Thermal-mismatch cracking thickness of a relaxed film

Statement

A film of thickness h is free of stress at the growth temperature T_g and is cooled elastically to room temperature T_r. Tension is counted positive, and α_f and α_s are the in-plane linear expansion coefficients of film and substrate. The elastic in-plane strain and the biaxial stress of the cooled film are

ε = ∫[T_g → T_r] (α_s − α_f) dT,   (1)

σ = Eε/(1 − ν),   (2)

where E is Young's modulus and ν is Poisson's ratio. The integral starts at T_g and ends at the lower temperature T_r, so a film that contracts more than its substrate has ε > 0. If σ > 0, a channel crack, which cuts through the film and advances parallel to the surface, can propagate when h exceeds

h_c = 2γE/[Z(1 − ν²)σ²],   Z = 1.976,   (3)

where γ is the energy per unit area of each crack face. If σ < 0, the crack is held shut.

The premises are these. Strains are small and the temperature is uniform. Film and substrate are isotropic, linearly elastic and elastically matched, meaning that they share E and ν. The substrate is a half-space, and there is no plastic flow or debonding during cooling. The channel is straight, is already long compared with h, and reaches down to the interface and no further.

Model of GaN on Si

A film of thickness h = 2000 nm is cooled from 800 °C to 20 °C, so that ΔT = T_g − T_r = 780 K. All material parameters are held constant over this interval.

For the substrate, α_s = 2.6 ppm/K, the compiled room-temperature value for Si (Kaye and Laby Online, NPL). The film has its c axis along the surface normal, so α_f is the coefficient perpendicular to c. For it we assume α_f = 5.5 ppm/K, and for the crack faces we assume γ = 2 J/m².

The film is modelled as an isotropic solid whose longitudinal and shear moduli are the compiled GaN values C11 = 390 GPa and C44 = 105 GPa (Oses 2018). Then

E = C44(3C11 − 4C44)/(C11 − C44) = 276 GPa,

ν = (C11 − 2C44)/[2(C11 − C44)] = 0.316.

Elastic matching assigns the same E and ν to the substrate. All results below belong to this model.

A wrong attempt

The following argument is wrong, and so is its conclusion.

"The film contracts more than the substrate, so its strain is its excess contraction:

ε_w = ∫[T_g → T_r] (α_f − α_s) dT = −(α_f − α_s)ΔT = −0.226 %.   (W1)

The stress is therefore

σ_w = Eε_w/(1 − ν) = −0.913 GPa.   (W2)

This stress is compressive and presses the faces of any channel together. Hence the film cannot form channel cracks at any thickness, and the layer of 2000 nm is safe."

The symptom

The film of the attempt no longer fits its substrate. If the two were separate, cooling would change their in-plane lengths by the free thermal strains

e_f = ∫[T_g → T_r] α_f dT,   e_s = ∫[T_g → T_r] α_s dT.   (4)

In the model e_f = −0.429 % and e_s = −0.203 %. The total strain of the bonded film is its free thermal strain plus its elastic strain, and this sum must equal the strain of the substrate. The attempt gives instead

e_f + ε_w = 2e_f − e_s = −0.655 %,

against −0.203 % for the substrate. The free film was already too short, and compression has shortened it further, doubling the misfit that the elastic strain had to remove.

The limit α_s = 0 shows the fault without numbers. A film bonded to a substrate of fixed length keeps its own length, yet (W1) makes it shrink by twice its free contraction.

Inserting σ_w into (3) does not reveal the slip, because (3) contains the square of the stress and returns the same thickness for either sign. The sign enters through the condition σ > 0, which has to be checked separately.

The faulty line

The fault is in (W1). Its integral equals e_f − e_s, the change of length that the film would undergo relative to the substrate if it were released. The bond prevents this change, so the elastic strain is its negative, e_s − e_f. Exchanging the limits in (1) while keeping the integrand produces the same error. Line (W2) and the verdict of safety follow correctly from the wrong strain.

The mended derivation

Step 1: strain. A film of finite thickness exerts a finite force per unit width, which gives no mean stress in a substrate of unbounded thickness. The substrate therefore takes its free strain e_s. Bonding requires

e_f + ε = e_s.

With (4) this is (1). For constant coefficients it becomes

ε = (α_s − α_f)(T_r − T_g) = (α_f − α_s)ΔT,   (5)

which is positive for α_f > α_s. The substrate holds the film stretched beyond its free length.

Step 2: stress. Let z be the surface normal. The free surface gives σ_zz = 0, and in-plane isotropy gives σ_xx = σ_yy = σ. Hooke's law reads ε = (σ_xx − νσ_yy)/E = (1 − ν)σ/E, which is (2).

Step 3: the cross-section of the crack. Far behind the advancing front, the field added by the channel is one of plane strain. Consider there a cut of depth a ≤ h. Freeing its faces of traction is equivalent, by superposition, to loading them with a uniform pressure σ. Because the moduli are matched, this is the problem of an edge crack in a homogeneous half-space, whose Wiener–Hopf solution gives the stress intensity factor

K = Yσ√(πa),

Y = exp{−(1/π) ∫[0 → ∞] ln[1 − t²/sinh²(πt/2)] dt/(1 + t²)} = 1.1215.

For σ < 0 an open cut would have K < 0 and overlapping faces. The faces then stay in contact and transmit the stress, and no energy is released. For σ > 0, Irwin's relation for an opening crack in plane strain gives the energy released per unit area of deepening:

G(a) = (1 − ν²)K²/E = πY²(1 − ν²)σ²a/E.

Step 4: advance of the channel. In steady propagation the front keeps its shape. An advance by unit length thus replaces an uncracked slice far ahead by a slice far behind that is cut to depth h. The energy released is

U = ∫[0 → h] G(a) da = (πY²/2)(1 − ν²)σ²h²/E.

The crack area gained in this advance is h per unit length, so the driving force for channelling is

G_ch = U/h = Z(1 − ν²)σ²h/E,   Z = πY²/2 = 1.976.   (6)

Step 5: energy balance. The two new faces cost 2γ per unit crack area. Griffith's condition G_ch > 2γ gives h > h_c, with h_c as in (3). Substituting (2) expresses the result through the strain:

h_c = 2γ(1 − ν)/[Z(1 + ν)Eε²].   (7)

Size of the error

Equation (5) gives ε = +0.226 % where the attempt gave −0.226 %. Equation (2) gives a tension σ = +0.913 GPa where the attempt gave −0.913 GPa. The wrong stress is too low by 1.83 GPa, twice the true stress.

The attempt set no limit on the thickness, whereas (7) gives

h_c = 745 nm.

The film of 2000 nm, declared safe, is 2.69 times this thickness. Its driving force from (6) is G_ch = 10.7 J/m² instead of zero, and it exceeds the cost 2γ = 4.0 J/m².

With constant parameters, G_ch at an intermediate temperature T is proportional to (T_g − T)². It therefore reaches 2γ at

T_c = T_g − ΔT √(h_c/h),

which is 324 °C. The model film can sustain channel cracks from this temperature down to room temperature.

The plot below shows G_ch from (6) against temperature for three thicknesses of the model film, each free of stress at T_g = 800 °C, so that cooling runs from right to left. The film of 2000 nm crosses the cost 2γ = 4.0 J/m² at T_c = 324 °C. A film of thickness h_c = 745 nm reaches this cost only at T_r = 20 °C, and one half as thick stays below it throughout.

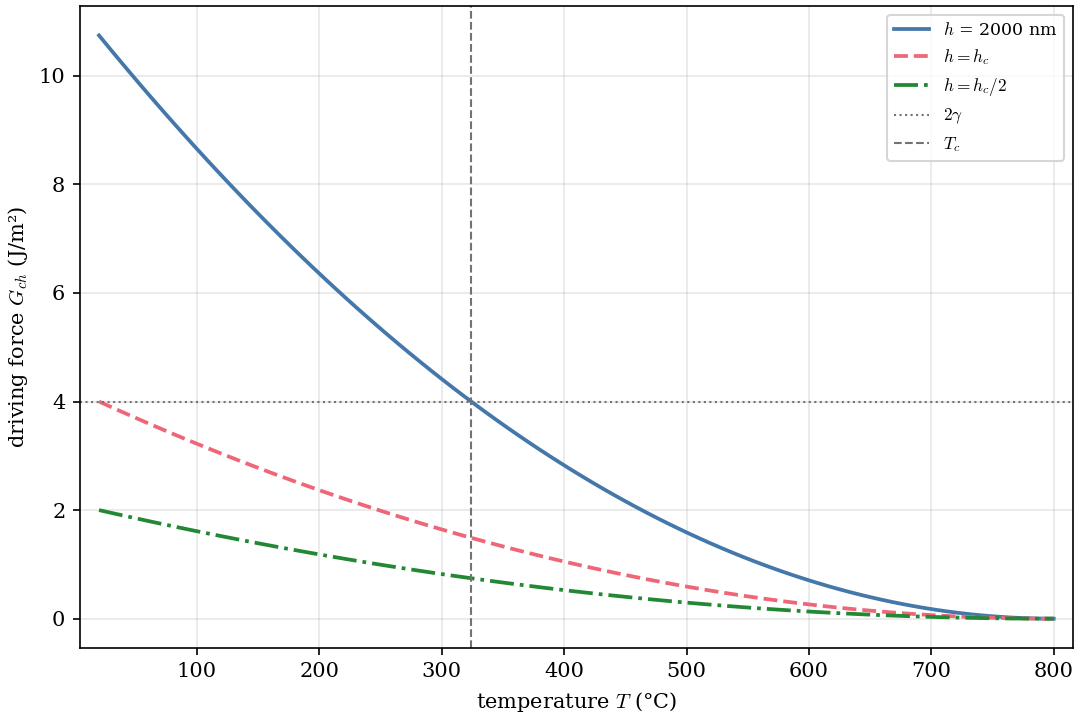

